# Residual distortion of derivative superposition with source inductance

## One tone and two active modes

Two GaAs pHEMTs, a main device and an auxiliary device, have their gates driven by the same signal voltage $v_g$ and their drain currents added. Their sources meet at one node, which a bond wire of inductance $L$ connects to ground. The gates draw no signal current, and the drain voltage does not affect the drain current. Both devices then share the gate-source signal voltage $v$, and their Taylor coefficients add:

$$
i=g_1v+g_2v^2+g_3v^3,\qquad v=v_g-L\frac{di}{dt},\qquad g_1>0 .
$$

Here $i$ is the total signal current measured from the bias point. Derivative superposition chooses the auxiliary device so that the real sum $g_3$ takes a desired value. In what follows $g_1$ and $g_2$ denote the totals of the pair, and they are held fixed while $g_3$ is varied.

The smallest model has a single tone at $\omega$. Phasors are peak values, so that $x(t)=\mathrm{Re}\,(Xe^{j\omega t})$ for a component at $\omega$. In the periodic steady state $L\,di/dt$ has zero mean, so $v$ has no component at zero frequency. Through third order in the drive, the current at $\omega$ therefore depends on two voltage phasors: $V_1$ at $\omega$, of first order, and $V_2$ at $2\omega$, of second order. The voltage at $3\omega$ is of third order and can return to $\omega$ through a further product alone, which is of higher order.

## Closed solution

Define

$$
y=2\omega Lg_1,\qquad G=\frac{2g_2^2}{3g_1}.
$$

At $2\omega$ the square of the fundamental drives the current, and the inductor feeds the result back:

$$
I_2=g_1V_2+\tfrac12 g_2V_1^2,\qquad V_2=-2j\omega L\,I_2=-\frac{jy}{g_1}I_2 .
$$

Eliminating $I_2$ gives

$$
V_2=-\frac{g_2}{2g_1}\,\frac{jy}{1+jy}\,V_1^2 .
$$

This voltage mixes with the fundamental in the quadratic term and returns to $\omega$:

$$
I_1=g_1V_1+g_2V_2V_1^*+\tfrac34 g_3|V_1|^2V_1
=g_1V_1+\tfrac34\,\varepsilon\,|V_1|^2V_1 ,
$$

with the effective cubic coefficient

$$
\varepsilon=g_3-G\,\frac{jy}{1+jy}
=\left(g_3-G\frac{y^2}{1+y^2}\right)-jG\frac{y}{1+y^2}.
$$

The real coefficient $g_3$ enters the real part alone. From

$$
|\varepsilon|^2=\left(g_3-G\frac{y^2}{1+y^2}\right)^2+\left(G\frac{y}{1+y^2}\right)^2
$$

the best choice and the remaining magnitude follow:

$$
\boxed{\;g_3^{\rm opt}=\frac{2g_2^2}{3g_1}\,\frac{y^2}{1+y^2},\qquad
|\varepsilon|_{\min}=\frac{2g_2^2}{3g_1}\,\frac{y}{1+y^2}\;}
$$

The remainder is in quadrature with the contribution of $g_3$. For $g_2\neq0$ and finite $y>0$ it is nonzero, so no real $g_3$ cancels the cubic term.

## Referred to the gate drive

At the fundamental, $V_1=V_g-j\omega L I_1$. With $D=1+jy/2$, substitution through third order gives

$$
I_1=\frac{g_1V_g}{D}+\frac{3\varepsilon}{4D^2|D|^2}\,|V_g|^2V_g .
$$

The factor $D$ does not contain $g_3$. Hence the $g_3$ that minimizes $|\varepsilon|$ also minimizes the cubic current at a given gate drive. The ratio of the cubic to the linear current has the magnitude

$$
r=\frac{3|\varepsilon||V_g|^2}{4g_1|D|^3}.
$$

## Numbers for a model pair

The frequency is 2 GHz. The model pair has the assumed values $L=$ 0.3 nH, $g_1=$ 0.1 A/V and $g_2=$ 0.1 A/V². They give $y=$ 0.754 and $G=$ 0.0667 A/V³. Three choices of the total $g_3$ compare as follows, with all entries in A/V³.

| Choice | $g_3$ | $\mathrm{Re}\,\varepsilon$ | $\mathrm{Im}\,\varepsilon$ | $\lvert\varepsilon\rvert$ |
|---|---:|---:|---:|---:|
| Zero sum | 0 | −0.0242 | −0.0320 | 0.0401 |
| Optimum | 0.0242 | 0 | −0.0320 | 0.0320 |
| Twice the optimum | 0.0483 | 0.0242 | −0.0320 | 0.0401 |

If the main device contributes an assumed cubic coefficient of −0.05 A/V³, the auxiliary device must contribute 0.0742 A/V³ to reach the optimum.

Setting $g_3=0$ leaves $|\varepsilon|=Gy/\sqrt{1+y^2}$. The optimum reduces this by the factor $\sqrt{1+y^2}$, which is 1.95 dB here. At a gate amplitude of 20 mV, the optimized cubic current lies at $20\log_{10}r=$ −82.1 dB relative to the linear current.

Minimizing $|\varepsilon|$ over the real coefficient $g_3$ is plotted for four inductances, with the frequency held at 2 GHz, $g_1$ at 0.1 A/V and $g_2$ at 0.1 A/V². Only the curve for $L=0$ reaches zero; with increasing inductance the minimum moves to larger $g_3$ and stays above zero. Its height does not grow steadily, since the largest inductance shown leaves a smaller residual than the 0.3 nH of the model pair.

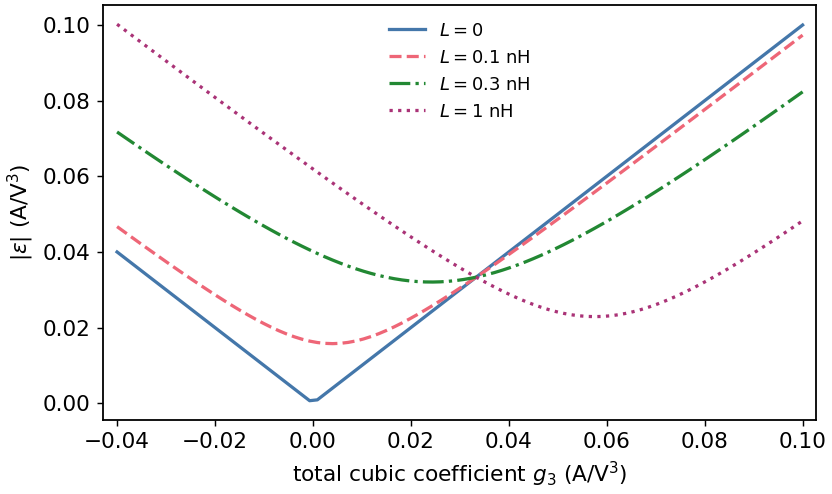

The residual depends on the inductance through

$$
\frac{d}{dy}\,\frac{y}{1+y^2}=\frac{1-y^2}{(1+y^2)^2}.
$$

At fixed $g_1$ and $g_2$, $|\varepsilon|_{\min}$ thus rises up to $y=1$, where it equals $G/2$, and falls beyond. For this pair and frequency, $y=1$ corresponds to $L=$ 0.398 nH.

## Comparison with two tones

Now let $v$ contain phasors $V_a$ at $\omega_1$ and $V_b$ at $\omega_2$, and consider the intermodulation product at $2\omega_1-\omega_2$. For a second-order component at frequency $\Omega$, define

$$
H(\Omega)=\frac{j\Omega Lg_1}{1+j\Omega Lg_1}.
$$

Two second-order voltages can reach the chosen product:

$$
V_{2\omega_1}=-\frac{g_2}{2g_1}H(2\omega_1)V_a^2,\qquad
V_{\omega_1-\omega_2}=-\frac{g_2}{g_1}H(\omega_1-\omega_2)V_aV_b^* .
$$

The first mixes with $V_b^*$ and the second with $V_a$. Together with the direct cubic term they form the third-order source current

$$
J_{2\omega_1-\omega_2}=\tfrac34V_a^2V_b^*
\left\{g_3-G\left[H(2\omega_1)+2H(\omega_1-\omega_2)\right]\right\}.
$$

As $\omega_2\to\omega_1=\omega$, $H(\omega_1-\omega_2)\to0$ and $H(2\omega_1)=jy/(1+jy)$. The brace becomes the $\varepsilon$ of the one-tone model. The general close-tone statement and the smallest model therefore have the same optimum and the same residual.

A finite spacing shows the approach to this limit. Keep $\omega_1/2\pi$ at 2 GHz and $g_3$ at $g_3^{\rm opt}$, and place the second tone 10 MHz away. The magnitude of the brace is 0.03230 A/V³ when $\omega_2<\omega_1$ and 0.03180 A/V³ when $\omega_2>\omega_1$. The one-tone value, 0.03205 A/V³, lies between them. The difference-frequency voltage changes sign in quadrature with the order of the tones, so it adds to the residual in the first case and opposes it in the second.